## Dissociated fraction in a full row of interacting water

### Problem

A water monolayer on bulk-terminated ZnO(10$\bar{1}$0) is modelled as a set of independent rows. The rectangular surface cell has the sides $a$ = 3.25 Å and $c$ = 5.207 Å (room-temperature compiled values, arXiv:1206.3780). Each cell holds one water molecule, and the rows run along $a$.

Every molecule is either intact (M) or dissociated into a hydroxyl and a proton that stay in its cell (D). Each form counts as one state. The energy is counted from the fully intact row:

- Each dissociated molecule contributes $D$ = 50 meV (assumed).
- Each unlike neighbour pair, MD or DM, contributes $w$ = −40 meV (assumed). The like pairs MM and DD contribute zero.

With this convention $D$ is the energy per molecule for converting a whole row from M to D. One dissociated molecule in an otherwise intact row has two unlike pairs and costs $D+2w$. A negative $w$ favours unlike neighbours.

The rows are long and in thermal equilibrium at $T$ = 300 K. Find

1. the dissociated fraction $x$, and its value $x_0$ for the same $D$ with $w=0$;
2. the number of dissociated molecules per unit area;
3. the probability $q$ that the right-hand neighbour of a dissociated molecule is intact;
4. the pair energy $w'$ of a second model row that has the same $D$ and $T$ but a given dissociated fraction $x'$ = 0.30.

### Solution

**Partition function.** Let $n_i=0$ for an intact and $n_i=1$ for a dissociated molecule. The row of $N$ molecules is closed into a ring, $n_{N+1}=n_1$, and $N\to\infty$ is taken at the end. The energy is

$$E=D\sum_{i=1}^{N} n_i+w\sum_{i=1}^{N}(n_i-n_{i+1})^2 ,$$

because $(n_i-n_{i+1})^2$ is 1 for an unlike pair and 0 for a like pair. Define the dimensionless quantities

$$\eta=\frac{D}{2k_BT},\qquad u=e^{-w/k_BT},\qquad s=\sinh\eta,\qquad r=\sqrt{s^2+u^2}.$$

Half of each molecule's energy $D$ is assigned to each of its two pairs. The Boltzmann factor of a pair $(n,n')$ is then $e^{-\eta(n+n')}u^{(n-n')^2}=e^{-\eta}M_{nn'}$, with

$$M=\begin{pmatrix}e^{\eta}&u\\u&e^{-\eta}\end{pmatrix}.$$

Summing the product of these factors over all $n_i$ is a matrix multiplication around the ring:

$$Z=e^{-N\eta}\,\mathrm{Tr}\,M^N=e^{-N\eta}\left(\lambda_+^N+\lambda_-^N\right).$$

The trace of $M$ is $2\cosh\eta$ and its determinant is $1-u^2$, so

$$\lambda_\pm=\cosh\eta\pm\sqrt{\cosh^2\eta-1+u^2}=\cosh\eta\pm r .$$

Since $\cosh\eta>0$ and $r>0$, $|\lambda_-|<\lambda_+$. For $N\to\infty$ this gives

$$\frac{\ln Z}{N}\to-\eta+\ln\lambda_+ .$$

**Dissociated fraction.** In $E/k_BT$ the sum $\sum n_i$ is multiplied by $2\eta$. Its mean per molecule follows by differentiation at fixed $u$:

$$x=-\frac12\frac{\partial}{\partial\eta}\left(-\eta+\ln\lambda_+\right)=\frac12\left(1-\frac{1}{\lambda_+}\frac{\partial\lambda_+}{\partial\eta}\right).$$

The derivative is

$$\frac{\partial\lambda_+}{\partial\eta}=s+\frac{s\cosh\eta}{r}=\frac{s}{r}\,\lambda_+ ,$$

and therefore

$$\boxed{x=\frac12\left[1-\frac{s}{\sqrt{s^2+e^{-2w/k_BT}}}\right],\qquad s=\sinh\frac{D}{2k_BT}}$$

For $w=0$ the root becomes $\cosh\eta$, and the formula reduces to the result for independent molecules, $x_0=1/(1+e^{D/k_BT})$.

**Part 1.** The thermal energy is $k_BT$ = 25.9 meV. Hence

- $\eta$ = (50 meV)/(2 × 25.9 meV) = 0.967, and $s$ = 1.12;
- $u$ = exp[−(−40 meV)/(25.9 meV)] = 4.70;
- $r$ = 4.83.

The fraction is

$x$ = ½ [1 − 1.12/4.83] = **0.384**.

Without the pair energy it would be $x_0$ = 0.126. The negative $w$ makes $u>1$, which raises $r$ above $\cosh\eta$ and so raises $x$ above $x_0$.

**Part 2.** With one molecule per cell of area $ac$, the density of dissociated molecules is

$$\sigma_D=\frac{x}{ac}.$$

The cell area is 3.25 Å × 5.207 Å = 0.169 nm², so $\sigma_D$ = 0.384/(0.169 nm²) = **2.27 nm⁻²**.

**Part 3.** Each unlike pair contributes one factor $u$ to the Boltzmann factor of the row. The mean fraction of unlike pairs is therefore

$$p=u\,\frac{\partial\ln\lambda_+}{\partial u}=\frac{u^2}{r\lambda_+}.$$

On a ring every run of dissociated molecules has one left end and one right end, so MD and DM pairs are equally numerous. A fraction $p/2$ of all pairs is DM, read from left to right. Division by the probability $x$ that the left member is dissociated gives $q=p/(2x)$. With $x=(r-s)/(2r)$ and $u^2=(r-s)(r+s)$,

$$q=\frac{u^2}{\lambda_+(r-s)}=\frac{r+s}{r+\cosh\eta}.$$

Here $\cosh\eta$ = 1.51, and

$q$ = (4.83 + 1.12)/(4.83 + 1.51) = **0.940**.

For independent molecules this probability would be $1-x_0$ = 0.874.

**Part 4.** For $D>0$ and $0<x'<\tfrac12$ the boxed formula can be solved for the pair energy. From $1-2x'=s/r'$,

$$u'^2=r'^2-s^2=s^2\left[\frac{1}{(1-2x')^2}-1\right]=\frac{4s^2x'(1-x')}{(1-2x')^2}.$$

Since $w'=-k_BT\ln u'$,

$$w'=k_BT\,\ln\frac{1-2x'}{2s\sqrt{x'(1-x')}} .$$

With $x'$ = 0.30 and $s$ = 1.12, the logarithm is −0.947. Thus

$w'$ = 25.9 meV × (−0.947) = **−24.5 meV**.

### Check at low temperature

For $w<0$ the lowest energy at a given $x\le\tfrac12$ is reached when every dissociated molecule has two intact neighbours. The energy per molecule is then $(D+2w)x$. Here $D+2w$ = −30 meV is negative, so this energy falls until $x=\tfrac12$, where M and D alternate. For $x\ge\tfrac12$ the lowest energy per molecule is $Dx+2w(1-x)$, which rises with $x$ because $D-2w>0$. The ground state is the alternating row.

The boxed formula gives the same result. As $T\to0$,

$$\frac{s}{u}\to\frac12\,e^{(D+2w)/(2k_BT)}\to0 ,$$

so $s/r\to0$ and $x\to\tfrac12$.

Rows with the pair energies $w$ = −40 meV, −20 meV and zero are compared by plotting $x$ against temperature at fixed $D$ = 50 meV. On cooling, only the row with $w$ = −40 meV approaches $x=\tfrac12$. In the other two rows $D+2w$ is positive, and $x$ falls to zero.

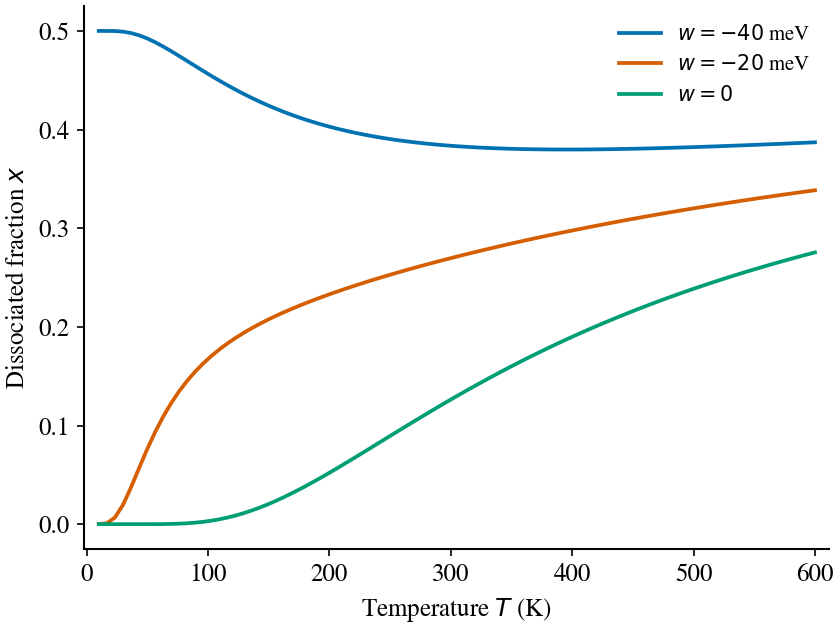

### Results

| Quantity | Value |
|---|---|
| Dissociated fraction $x$ | 0.384 |
| Fraction $x_0$ for $w=0$ | 0.126 |
| Density of dissociated molecules $\sigma_D$ | 2.27 nm⁻² |
| Probability $q$ of an intact right-hand neighbour | 0.940 |
| Pair energy $w'$ of the second row | −24.5 meV |

These values belong to the model row with the assumed $D$ and, in parts 1 to 3, the assumed $w$.